\section*{Peak position and heat split in a double-side-cooled stack}

A stack that generates heat uniformly and is cooled through both ends has one hottest plane. Heat generated below that plane leaves through the bottom, and heat generated above it leaves through the top. This page finds the plane with a model of three temperatures, solves it by hand, and shows that it agrees with the continuous stack. The numbers are for a stack of GaN dies between two copper-clad aluminium nitride plates.

\subsection*{Premises and conventions}

\begin{itemize}
\item Height $z$ runs from the bottom face, $z=0$, to the top face, $z=H$.
\item Heat flows vertically and the state is steady.
\item The generation per volume $g>0$ and the vertical conductivity $k>0$ are uniform and independent of temperature.
\item $R_b>0$ and $R_t>0$ are the area resistances from the bottom and top faces to the same ambient. An area resistance is a temperature difference divided by a heat flux, with unit $\mathrm{m^2\,K/W}$.
\item $\theta$ is the temperature rise above ambient. The fluxes leaving through the ends, $q_b=\theta(0)/R_b$ and $q_t=\theta(H)/R_t$, are counted positive outward.
\end{itemize}

\subsection*{The three-site model}

Put one site on each face and a third at a movable height $s$, with $0<s<H$. Three is the smallest number of sites that represents both faces and an interior plane. The lower segment has length $s$ and links its two end sites with conductance $k/s$ per area. The upper segment has length $H-s$ and conductance $k/(H-s)$. Each segment gives half of its generated heat to each of its end sites.

With site rises $\theta_0$, $\theta_s$ and $\theta_H$, the heat balances of the bottom, top and middle sites are
\begin{equation}
\frac{\theta_0}{R_b}=\frac{gs}{2}+\frac{k(\theta_s-\theta_0)}{s},
\label{eq:bottom}
\end{equation}
\begin{equation}
\frac{\theta_H}{R_t}=\frac{g(H-s)}{2}+\frac{k(\theta_s-\theta_H)}{H-s},
\label{eq:top}
\end{equation}
\begin{equation}
\frac{k(\theta_s-\theta_0)}{s}+\frac{k(\theta_s-\theta_H)}{H-s}=\frac{gH}{2}.
\label{eq:middle}
\end{equation}

\subsection*{Solution in closed form}

Adding \eqref{eq:bottom} and \eqref{eq:top} and inserting \eqref{eq:middle} gives the overall balance
\begin{equation}
q_b+q_t=gH .
\label{eq:total}
\end{equation}
Now solve \eqref{eq:bottom} and \eqref{eq:top} separately for the middle site, using $\theta_0=q_bR_b$ and $\theta_H=q_tR_t$:
\begin{equation}
\theta_s=q_b\left(R_b+\frac{s}{k}\right)-\frac{gs^2}{2k},
\label{eq:frombottom}
\end{equation}
\begin{equation}
\theta_s=q_t\left(R_t+\frac{H-s}{k}\right)-\frac{g(H-s)^2}{2k}.
\label{eq:fromtop}
\end{equation}
Set the two expressions equal and replace $q_t$ by $gH-q_b$. The terms in $q_b$ collect to
\begin{equation}
q_b\left(R_b+R_t+\frac{H}{k}\right)
=gH\left(R_t+\frac{H-s}{k}\right)+\frac{g\left[s^2-(H-s)^2\right]}{2k}.
\end{equation}
Since $s^2-(H-s)^2=H(2s-H)$, the terms containing $s$ on the right cancel. The heat split is therefore independent of where the middle site stands:
\begin{equation}
q_b=gH\,\frac{R_t+H/(2k)}{R_b+R_t+H/k},\qquad
q_t=gH\,\frac{R_b+H/(2k)}{R_b+R_t+H/k}.
\label{eq:split}
\end{equation}

With $q_b$ fixed, \eqref{eq:frombottom} gives the rise of the middle site as a function of its height. Its derivative is $(q_b-gs)/k$ and its second derivative is $-g/k<0$, so the maximum lies at $s=z_p$ with
\begin{equation}
z_p=\frac{q_b}{g}=H\,\frac{R_t+H/(2k)}{R_b+R_t+H/k}.
\label{eq:peak}
\end{equation}
The numerator of the fraction is positive and smaller than the denominator, so $0<z_p<H$. Inserting $q_b=gz_p$ into \eqref{eq:frombottom} gives the peak rise
\begin{equation}
\theta_p=gz_pR_b+\frac{gz_p^2}{2k}.
\label{eq:rise}
\end{equation}

\subsection*{Comparison with the continuous stack}

The general result follows without any sites. At the hottest plane the heat flux vanishes. At a height $z$ below it, the downward flux is the heat generated between $z$ and $z_p$, namely $g(z_p-z)$. The bottom face passes $gz_p$, and the rise at the peak is
\begin{equation}
\theta_p=gz_pR_b+\int_0^{z_p}\frac{g(z_p-z)}{k}\,dz
=gz_pR_b+\frac{gz_p^2}{2k}.
\end{equation}
The same count from the top gives
\begin{equation}
\theta_p=g(H-z_p)R_t+\frac{g(H-z_p)^2}{2k}.
\end{equation}
Equating the two cancels $gz_p^2/(2k)$ and leaves
\begin{equation}
z_p\left(R_b+R_t+\frac{H}{k}\right)=H\left(R_t+\frac{H}{2k}\right),
\end{equation}
which is \eqref{eq:peak}. The three-site model thus reproduces the peak position, the peak rise and the heat split exactly.

The agreement has a simple cause. In the continuous stack the downward flux $k\,d\theta/dz$ is linear in $z$. Its average over a segment, which is $k$ times the temperature difference divided by the length, therefore equals its value at the middle of the segment. Equations \eqref{eq:bottom}--\eqref{eq:middle} are the heat balances of three slices cut at those two midpoints. The continuous solution satisfies them for every $s$, so moving the middle site traces out the continuous temperature profile.

\subsection*{Numbers for the GaN stack}

The stack has 8 dies, each 100 $\mu$m thick, and each die generates 20 W/cm$^2$. For the vertical conductivity of a die we take the compiled lattice value for wurtzite GaN at 300 K, 210 W/(m\,K) (Toher 2017). The remaining parameters belong to the model:

\begin{itemize}
\item Each joint between dies has an assumed area resistance $r_j$ of 2 mm$^2$\,K/W and no thickness.
\item The bottom plate, with its copper cladding and coolant film, has an assumed $R_b$ of 20 mm$^2$\,K/W.
\item The top plate, with the same kinds of layer, has an assumed $R_t$ of 60 mm$^2$\,K/W.
\end{itemize}

One period of the stack is a die of thickness $d$ with half a joint on each face, including the two outermost faces. The model replaces the periods by a uniform medium with the same resistance per period:
\begin{equation}
k=\frac{d}{d/k_{\mathrm{GaN}}+r_j}.
\end{equation}
This gives $k$ = 40.4 W/(m\,K). The generation is spread evenly over each period, so $g$ = 2 W/mm$^3$. The height is $H$ = 0.800 mm and the internal resistance is $H/k$ = 19.8 mm$^2$\,K/W.

Equation \eqref{eq:peak} puts the peak at $z_p$ = 0.560 mm, in the sixth period from the bottom. The bottom plate carries 112 W/cm$^2$, or 70.0 \% of the heat. The top plate carries 47.9 W/cm$^2$, or 30.0 \%. The peak rise is 30.2 K.

The table gives the solution for four positions of the middle site. The face temperatures stay fixed, while the middle site follows the profile and is hottest in the third line.

\begin{center}
\begin{tabular}{cccc}
$s/H$ & $\theta_0$ (K) & $\theta_s$ (K) & $\theta_H$ (K)\\
\hline
$1/4$ & 22.41 & 26.97 & 28.76\\
$1/2$ & 22.41 & 29.55 & 28.76\\
0.700 & 22.41 & 30.19 & 28.76\\
$3/4$ & 22.41 & 30.15 & 28.76
\end{tabular}
\end{center}

\subsection*{Reading the result}

\textbf{The split locates the peak.} Equation \eqref{eq:peak} says $z_p/H=q_b/(gH)$. The fraction of the heat that leaves through the bottom is also the fractional height of the hottest plane.

\textbf{The peak moves towards the poorer cooler.} Subtracting $H/2$ from \eqref{eq:peak} gives
\begin{equation}
z_p-\frac{H}{2}=\frac{H}{2}\,\frac{R_t-R_b}{R_b+R_t+H/k}.
\end{equation}
Equal end resistances put the peak at mid-height. A larger internal resistance $H/k$, with $H$ and the unequal end resistances fixed, pulls it back towards the middle.

\textbf{The second cooler lowers the peak.} For $R_t\to\infty$ the peak moves to the top face, $z_p\to H$. The rise \eqref{eq:rise} increases with $z_p$ at fixed $g$, $k$ and $R_b$, so any finite $R_t$ gives a cooler peak. In the model stack, removing the top cooling raises the peak rise from 30.2 K to 47.8 K.

Compared with the model stack, the stack without top cooling is hotter at every height, and one with $R_t=R_b$ is cooler at every height. The curves show the continuous profile $\theta(z)$ for these three cases, with $g$, $k$, $H$ and $R_b$ = 20 mm$^2$\,K/W held fixed. The hottest plane lies at mid-height for equal end resistances, at 0.560 mm in the model stack, and at the top face without top cooling.

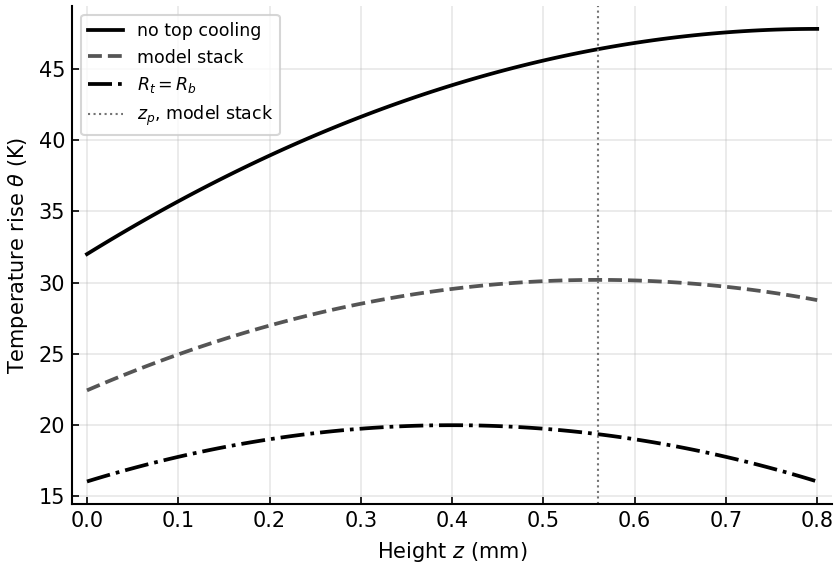

\textbf{One site gives the split but not the peak temperature.} Put all the heat $gH$ into a single site at mid-height, joined to ambient through $R_b+H/(2k)$ and $R_t+H/(2k)$. The flux divides in inverse proportion to these resistances, which is again \eqref{eq:split}. The site's rise, however, is $\theta_1=gz_p[R_b+H/(2k)]$, and subtracting \eqref{eq:rise} gives
\begin{equation}
\theta_1-\theta_p=\frac{gz_p(H-z_p)}{2k}>0 .
\end{equation}
In the model stack this excess is 3.33 K. It arises because the single site sends all the heat through half the stack, $H/2$, whereas in the continuous stack the heat leaving through the bottom is generated evenly between $0$ and $z_p$ and crosses a mean distance of $z_p/2<H/2$. Likewise, the heat leaving through the top crosses a mean distance of $(H-z_p)/2<H/2$.

\subsection*{Exercise: choose the top plate}

Keep the bottom plate and the stack as above. Which $R_t$ sends a fraction $\varphi$ = 0.6 of the heat through the bottom, and what is the peak rise then?

\emph{Solution.} Set $z_p/H=\varphi$ in \eqref{eq:peak} and solve for the top resistance:
\begin{equation}
R_t=\frac{\varphi R_b+(\varphi-1/2)H/k}{1-\varphi}.
\end{equation}
The result is $R_t$ = 35.0 mm$^2$\,K/W. The peak lies at $\varphi H$ = 0.480 mm, and \eqref{eq:rise} gives a rise of 24.9 K.